ZUBER HYDRODYNAMIC LIMIT OF POOL-BOILING HEAT FLUX: SCALING AND REGIMES

Statement

A wide, flat, upward-facing heater boils a saturated liquid. Let ρ_l and ρ_v be the liquid and vapour densities, Δρ = ρ_l − ρ_v, r = ρ_v/ρ_l, σ the surface tension, h the latent heat per mass and g gravity. The capillary length is ℓ = √(σ/(gΔρ)). For r → 0 the largest heat flux that steady vapour jets carry is

q₀ = (π/24) h ρ_v^(1/2) (σgΔρ)^(1/4).

The coefficient π/24 belongs to a square jet lattice of pitch λ = 9ℓ, the convention used here. At finite r, with b = π/(16 − π),

q = q₀ √(1 + r)/(1 + br) = q₀ [1 + (1/2 − b)r + O(r²)].

Premises: both fluids are inviscid and incompressible; all heat evaporates liquid; each jet has diameter λ/2; its critical surface wave has a wavelength equal to the jet's circumference and obeys the plane-interface dispersion relation.

Dimensional analysis

Heat enters the flow through the vapour mass flux G = q/h. The equations 
α + β + γ = 1, −3α − 2γ = −2, −2β − 2γ = −1 
for mass, length and time make ρ_v^α σ^β (gΔρ)^γ a mass flux. Their unique solution is α = 1/2, β = γ = 1/4. For a square heater of side L,

q/[h ρ_v^(1/2) (σgΔρ)^(1/4)] = f(r, L/ℓ).

The jet model supplies f, with f → π/24 for r → 0 and L/ℓ → ∞.

Proof

1. Pitch. Liquid above vapour, both deep, has the growth rate s given by s² = (gΔρk − σk³)/(ρ_l + ρ_v). Growth starts at k = 1/ℓ and is fastest at k = 1/(√3 ℓ). The corresponding wavelengths are 2πℓ and 2π√3 ℓ, and 9ℓ lies between them.

2. Jet speed. Vapour rises at U_v and liquid descends at U_l. Waves on the vertical interface satisfy

ρ_v(ω − kU_v)² + ρ_l(ω + kU_l)² = σk³.

The frequency ω is real if and only if ρ_lρ_v(U_v + U_l)² ≤ σk(ρ_l + ρ_v). The jet radius is λ/4, so the chosen wave has k = 4/λ.

3. Counterflow. The jets cover the fraction π(λ/4)²/λ² = π/16 of the area. Equal mass flows up and down give U_l = brU_v. At marginal stability,

U_v = √(4σ/(ρ_vλ)) √(1 + r)/(1 + br).

4. Flux. Insert this speed into q = (π/16)ρ_v h U_v. For r → 0 the coefficient is (π/8)√(ℓ/λ), which equals π/24 at λ = 9ℓ. The two Taylor wavelengths would give 0.157 and 0.119, against π/24 = 0.131. ∎

Density ratio

Hold h, σ, g and ρ_l fixed and write q = Q Φ(r), where Q = (π/24) h ρ_l^(1/2) (σgρ_l)^(1/4) and

Φ = r^(1/2) (1 − r)^(1/4) √(1 + r)/(1 + br).

Small r: Φ = r^(1/2)[1 + c₁r + c₂r² + …], with c₁ = 1/4 − b = 0.00568 and c₂ = −3/8 + (b² + c₁²)/2 = −0.345. The buoyancy and counterflow terms nearly cancel the inertia term in c₁. The two corrections have equal size at r = c₁/|c₂| = 0.0165.

r near 1: with δ = 1 − r,

Φ = √2 (1 − π/16) δ^(1/4) [1 − (3/4 − π/16)δ + …].

The leading laws r^(1/2) and √2(1 − π/16)δ^(1/4) cross at r = 0.703.

The crossing of these two leading laws is plotted together with the full Φ against ρ_v/Δρ = r/(1 − r), at fixed h, σ, g and ρ_l; the logarithmic axis spreads out both r → 0 and r → 1. Φ follows r^(1/2) on the left and the δ^(1/4) law on the right. At the crossing, ρ_v/Δρ = 2.37, it is 0.822 times the common value of the two laws.

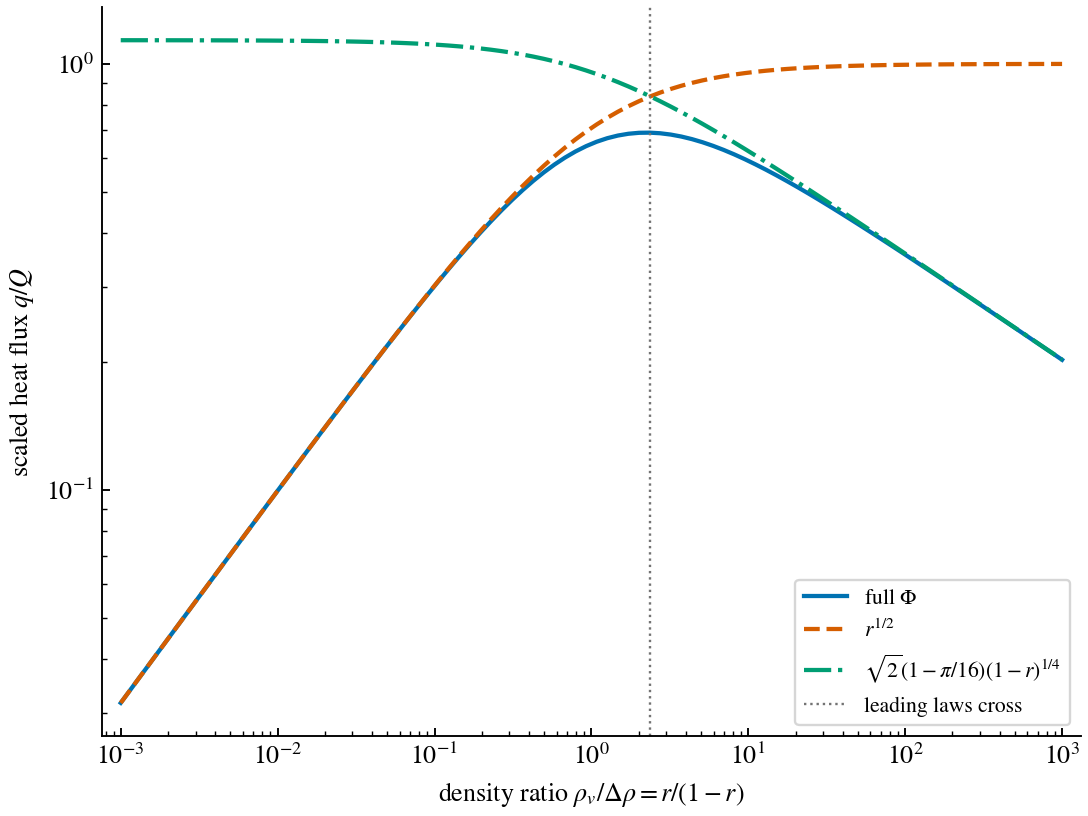

Heater size, gravity and surface tension

Take r → 0 and let the heater carry n × n jets of unchanged diameter and speed, n being the integer nearest to L/λ. Then q/q₀ = (nλ/L)². Since |n − L/λ| ≤ 1/2, this ratio lies between (1 − λ/(2L))² and (1 + λ/(2L))². The leading correction for a wide heater is therefore at most λ/L in magnitude.

For λ/2 < L < 3λ/2 there is one jet, and q = q₀(λ/L)². The one-jet law meets the wide-heater law at L = λ, or at gravity g× = 81σ/(ΔρL²).

Wide heater: q ∝ h g^(1/4) σ^(1/4).
One jet: q ∝ h g^(−3/4) σ^(5/4) L^(−2), for g×/4 < g < 9g×/4.

In h both regimes are linear, so h has no crossover.

Numbers for a multichip module

A model dielectric coolant boils at 1 atm above a square module of side 90 mm, with g = 9.81 m/s². Its assumed properties are ρ_l = 1600 kg/m³, ρ_v = 13 kg/m³, σ = 0.008 N/m and h = 85 J/g. The results belong to this model.

Capillary length ℓ: 0.717 mm
Jet pitch λ: 6.45 mm
Limit q₀: 13.4 W/cm²
Module power q₀L²: 1090 W
Density ratio r: 0.00813
Finite-r increase of q over q₀: 0.207 %
Bound λ/L on the leading size correction: 7.17 %
Crossover gravity g×: 0.0504 m/s²

The module is wider than ten pitches, and its r lies below both density crossovers.